# Independent points and shell resolution in EXAFS

Two questions about an EXAFS signal are answered here. How many independent values does it carry when both its $k$ range and its $R$ range are limited? And when does a pair of close distances show itself as a pair? Cover the text below each **Predict** line until you have an answer.

## 1. Premises and conventions

The photoelectron wavenumber $k$ is defined by $E-E_0=\frac{1}{2}\hbar^2k^2/m_e$, where $E$ is the photon energy and $E_0$ the threshold energy. The premises are:

1. Single scattering in the plane-wave form holds. A neighbour at distance $R_j$ contributes $A_j(k)\sin(2kR_j+\varphi(k))$.
2. The neighbours considered are of one element, so they share the phase $\varphi(k)$.
3. Each distance fluctuates by a Gaussian displacement $u$ of mean zero and variance $\sigma^2$, the same for every neighbour considered. The amplitude and $\varphi$ are evaluated at the mean distance.

Premise 3 fixes the meaning of $\sigma^2$. The average over $u$ is

$$\langle \sin(2k(R_j+u)+\varphi)\rangle=\langle\cos 2ku\rangle\,\sin(2kR_j+\varphi),$$

because $\langle\sin 2ku\rangle=0$ by symmetry. The Gaussian integral gives

$$\langle\cos 2ku\rangle=e^{-2k^2\sigma^2}.$$

This factor is included in $A_j(k)$.

The letter $R$ without an index denotes the Fourier variable conjugate to $2k$. Since $\varphi$ depends on $k$, a peak in $R$ need not lie at the bond length.

## 2. Counting independent values

Let the data cover an interval of length $\Delta k$, from $k_{\min}$ to $k_{\max}$. On this interval the signal is written as a Fourier series of period $\Delta k$.

**Predict:** which values of $R$ give waves $\cos 2kR$ and $\sin 2kR$ that fit this period?

The phase $2kR$ must grow by a whole multiple of $2\pi$ across the interval, so $R_n\Delta k=\pi n$ and

$$R_n=n\,\delta R,\qquad \delta R=\frac{\pi}{\Delta k}.$$

The series is

$$\chi(k)=\sum_n\left[a_n\cos(2kR_n)+b_n\sin(2kR_n)\right].$$

For positive integers $n$ and $m$, integration over one full period gives

$$\int\cos(2kR_n)\cos(2kR_m)\,dk=\int\sin(2kR_n)\sin(2kR_m)\,dk=\frac{\Delta k}{2}\,\delta_{nm},$$

$$\int\cos(2kR_n)\sin(2kR_m)\,dk=0.$$

The waves are therefore linearly independent. Each coefficient follows from its own integral, for example $a_n=(2/\Delta k)\int\chi\cos(2kR_n)\,dk$, and can be changed without changing the others.

Now limit the signal in $R$. This means that coefficients are kept for $R_n$ in a window of width $\Delta R$ at positive $R$, and all others are zero.

**Predict:** how many real numbers remain? Remember that each $R_n$ has two coefficients.

A window of width $\Delta R$ on a grid of spacing $\delta R$ holds about $\Delta R/\delta R=\Delta k\,\Delta R/\pi$ grid points. Each supplies $a_n$ and $b_n$, so

$$\boxed{N_{\rm idp}\approx\frac{2\,\Delta k\,\Delta R}{\pi}}$$

The word "about" can be made precise. Let $M$ be the number of grid points in the window.

- If the window includes its lower end and excludes its upper end, $M$ differs from $\Delta R/\delta R$ by less than one. The true count, twice $M$, then differs from $2\Delta k\Delta R/\pi$ by less than two.
- If both ends are included and both fall on grid points, $M=\Delta R/\delta R+1$, and the count exceeds $2\Delta k\Delta R/\pi$ by two.

A finer mesh of $k$ values within the same interval leaves this count unchanged. It adds samples of the same function, and that function is already fixed by its coefficients.

## 3. Two equal shells

Place two neighbours at $R_1=R_0-D/2$ and $R_2=R_0+D/2$, and let their amplitudes be equal, $A_1=A_2=A$. Write $\Phi=2kR_0+\varphi$.

**Predict:** by how much does the phase of each shell differ from $\Phi$?

The path length is twice the distance, so a shift of $D/2$ in distance changes the phase by $kD$. Thus

$$\chi=A\left[\sin(\Phi-kD)+\sin(\Phi+kD)\right].$$

Expanding both sines, the terms in $\cos\Phi\,\sin kD$ cancel and those in $\sin\Phi\,\cos kD$ add:

$$\boxed{\chi=2\cos(kD)\,A\sin(2kR_0+\varphi)}$$

The pair looks like one shell at the mean distance, with its amplitude multiplied by $\cos(kD)$. The first positive zero of this factor is at $kD=\pi/2$:

$$\boxed{k_b=\frac{\pi}{2D}}$$

The factor changes sign there, so the phase of the oscillation jumps by $\pi$.

## 4. When does the beat enter the data?

Call the pair resolved when at least one node lies in the measured interval.

**Predict:** which splittings can have no node there, and which must have one?

The first node lies beyond the data if $k_b>k_{\max}$. Hence there is no node for

$$D<\frac{\pi}{2k_{\max}}.$$

Successive zeros of $\cos(kD)$ are $\pi/D$ apart. An interval at least that long, with its ends included, contains a zero wherever it starts. A node is therefore guaranteed for

$$D\ge\frac{\pi}{\Delta k}=\delta R.$$

Between these limits the answer depends on where the interval lies. Because $k_{\max}\ge\Delta k$, the lower limit is at most $\delta R/2$. A pair closer than one grid step in $R$ can thus still produce a node.

## 5. What an unresolved pair looks like

Suppose $kD$ is small throughout the data.

**Predict:** $\cos(kD)$ begins as $1-k^2D^2/2$. Which parameter of a single-shell fit can imitate this fall?

Take the logarithm, because a Gaussian factor is additive there:

$$\ln\cos(kD)=-\frac{k^2D^2}{2}+O(k^4D^4)$$

To leading order,

$$\cos(kD)\approx e^{-k^2D^2/2}=e^{-2k^2(D^2/4)}.$$

Comparison with $e^{-2k^2\sigma^2}$ gives

$$\boxed{\sigma^2_{\rm app}=\sigma^2+\frac{D^2}{4}}$$

The added term is the variance of two equally weighted distances at $\pm D/2$ from their mean. A static splitting and a Gaussian spread of equal variance thus agree to order $k^2$.

They part company at higher $k$. For $0<x<\pi/2$ we have $\tan x>x$. Integrating $-\tan x<-x$ from zero gives $\ln\cos x<-x^2/2$, so the Gaussian lies above the true factor. At the first node the true factor is zero, while the Gaussian still equals $e^{-\pi^2/8}=$ 0.291.

## 6. Slightly unequal amplitudes

Two bonds of different length have different factors $1/R_j^2$, so the example needs one extension. For general $A_1$ and $A_2$,

$$\chi=(A_1+A_2)\cos(kD)\sin\Phi+(A_2-A_1)\sin(kD)\cos\Phi.$$

**Predict:** does the amplitude still reach zero at $k_b$?

The two terms are a quarter period apart in $\Phi$, so their squares add. With $\eta=(A_1-A_2)/(A_1+A_2)$, the amplitude relative to $A_1+A_2$ is

$$g(k)=\sqrt{\cos^2(kD)+\eta^2\sin^2(kD)}=\sqrt{1-(1-\eta^2)\sin^2(kD)}.$$

For $|\eta|<1$ its minimum stays at $kD=\pi/2$, but the value there is $|\eta|$ instead of zero. The node has become a dip.

At small $kD$, $\ln g\approx-(1-\eta^2)k^2D^2/2$. The term added to $\sigma^2$, as read from the amplitude, becomes $(1-\eta^2)D^2/4$.

If the amplitudes differ through $1/R_j^2$ alone, inserting $R_1=R_0-D/2$ and $R_2=R_0+D/2$ gives

$$\eta=\frac{R_2^2-R_1^2}{R_2^2+R_1^2}=\frac{R_0D}{R_0^2+D^2/4}.$$

## 7. Numerical illustration: Ti–O splitting in tetragonal BaTiO₃

**Geometry.** The compiled lattice constants at 300 K are $a=$ 3.994 Å and $c=$ 4.034 Å (listed by Wikipedia). Consider a Ti atom on the line between two apical oxygens one lattice vector $c$ apart. Let it be displaced along $c$ from their midpoint by an assumed $d=$ 0.15 Å. Then

$$R_1=\frac c2-d,\qquad R_2=\frac c2+d,\qquad R_0=\frac c2,\qquad \frac D2=d.$$

The model distances are 1.87 Å and 2.17 Å, with splitting $D=$ 0.300 Å.

**Selecting the pair.** Take a single-domain crystal at the Ti K edge, with linear polarisation along $c$. In the dipole and plane-wave approximations a bond at angle $\theta$ to the polarisation has weight $3\cos^2\theta$. The model puts the four equatorial oxygens in a plane a distance $d$ from the Ti atom, so for them

$$\cos^2\theta=\frac{d^2}{a^2/4+d^2}.$$

Including $1/R^2$, their summed amplitude is 1.12 percent of the summed apical amplitude. The model leaves them out and keeps the apical pair, whose amplitudes are taken to differ through $1/R_j^2$ alone.

**Independent values.** Let the data run from 3 to 8 Å⁻¹, and let the selected window run from 1 to 2.6 Å in $R$. Then

- the grid spacing is $\delta R=$ 0.628 Å;
- the formula gives $N_{\rm idp}\approx$ 5.09;
- direct counting finds $M=$ 3 grid points, hence 6 coefficients.

A fit with five free parameters (amplitude, $R_0$, $D$, $\sigma^2$ and a shift of $E_0$) leaves 1 degree of freedom by the direct count.

**Predict:** $D$ is smaller than $\delta R$. Is the pair hidden?

**Resolution.** A node is impossible below $D=\pi/(2k_{\max})=$ 0.196 Å and guaranteed from $\delta R$ upward. The splitting lies between these limits, so the position of the node decides:

$$k_b=\frac{\pi}{2D},$$

which is 5.24 Å⁻¹. This lies inside the data. The next node, at $3k_b$, lies outside. With $\eta=$ 0.148, the amplitude factor $g$ falls to 0.148 at $k_b$, so the model pair shows one dip.

**The unresolved counterpart.** Now reduce the assumed displacement to 0.02 Å, so that $D=$ 0.0400 Å. The first dip moves to 39.3 Å⁻¹, beyond the data. The pair then adds

$$(1-\eta^2)\frac{D^2}{4},$$

or 4.00 × 10⁻⁴ Å², to the apparent $\sigma^2$. At $k_{\max}$ the factor $g$ is 0.949, and the Gaussian with this added variance gives 0.950. Over this $k$ range the smaller splitting acts on the amplitude nearly as extra disorder, while the larger one leaves a dip at $k_b$ from which $D=\pi/(2k_b)$ can be read.

The amplitude factor is plotted against $k$ up to $k_{\max}$ for $D=$ 0.300 Å and $D=$ 0.0400 Å, with $R_0=$ 2.017 Å held fixed; each $g$ is shown with the Gaussian that has the added variance $(1-\eta^2)D^2/4$. For the smaller splitting the two curves nearly coincide. For the larger one they agree only at small $k$: $g$ dips at $k_b$ and rises again, while the Gaussian keeps falling.

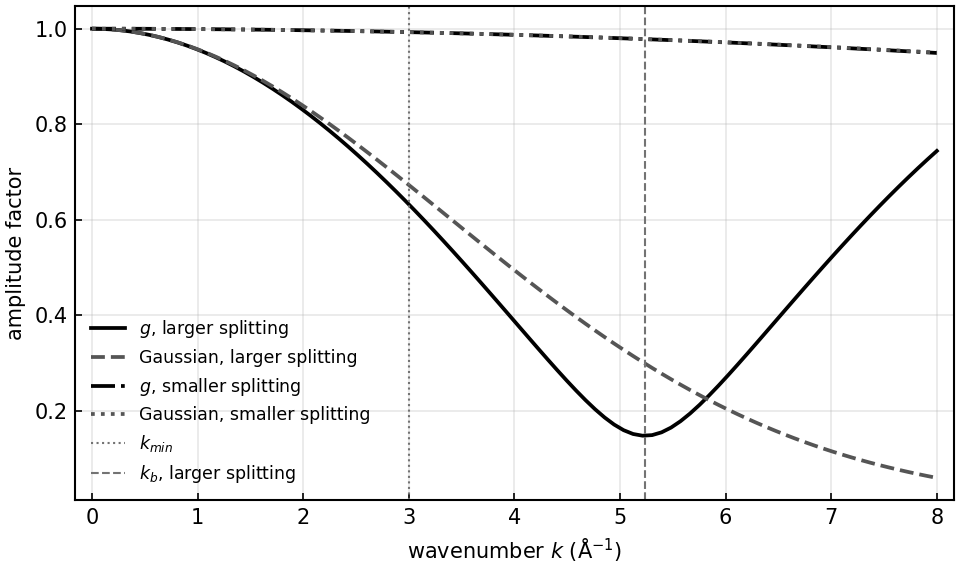

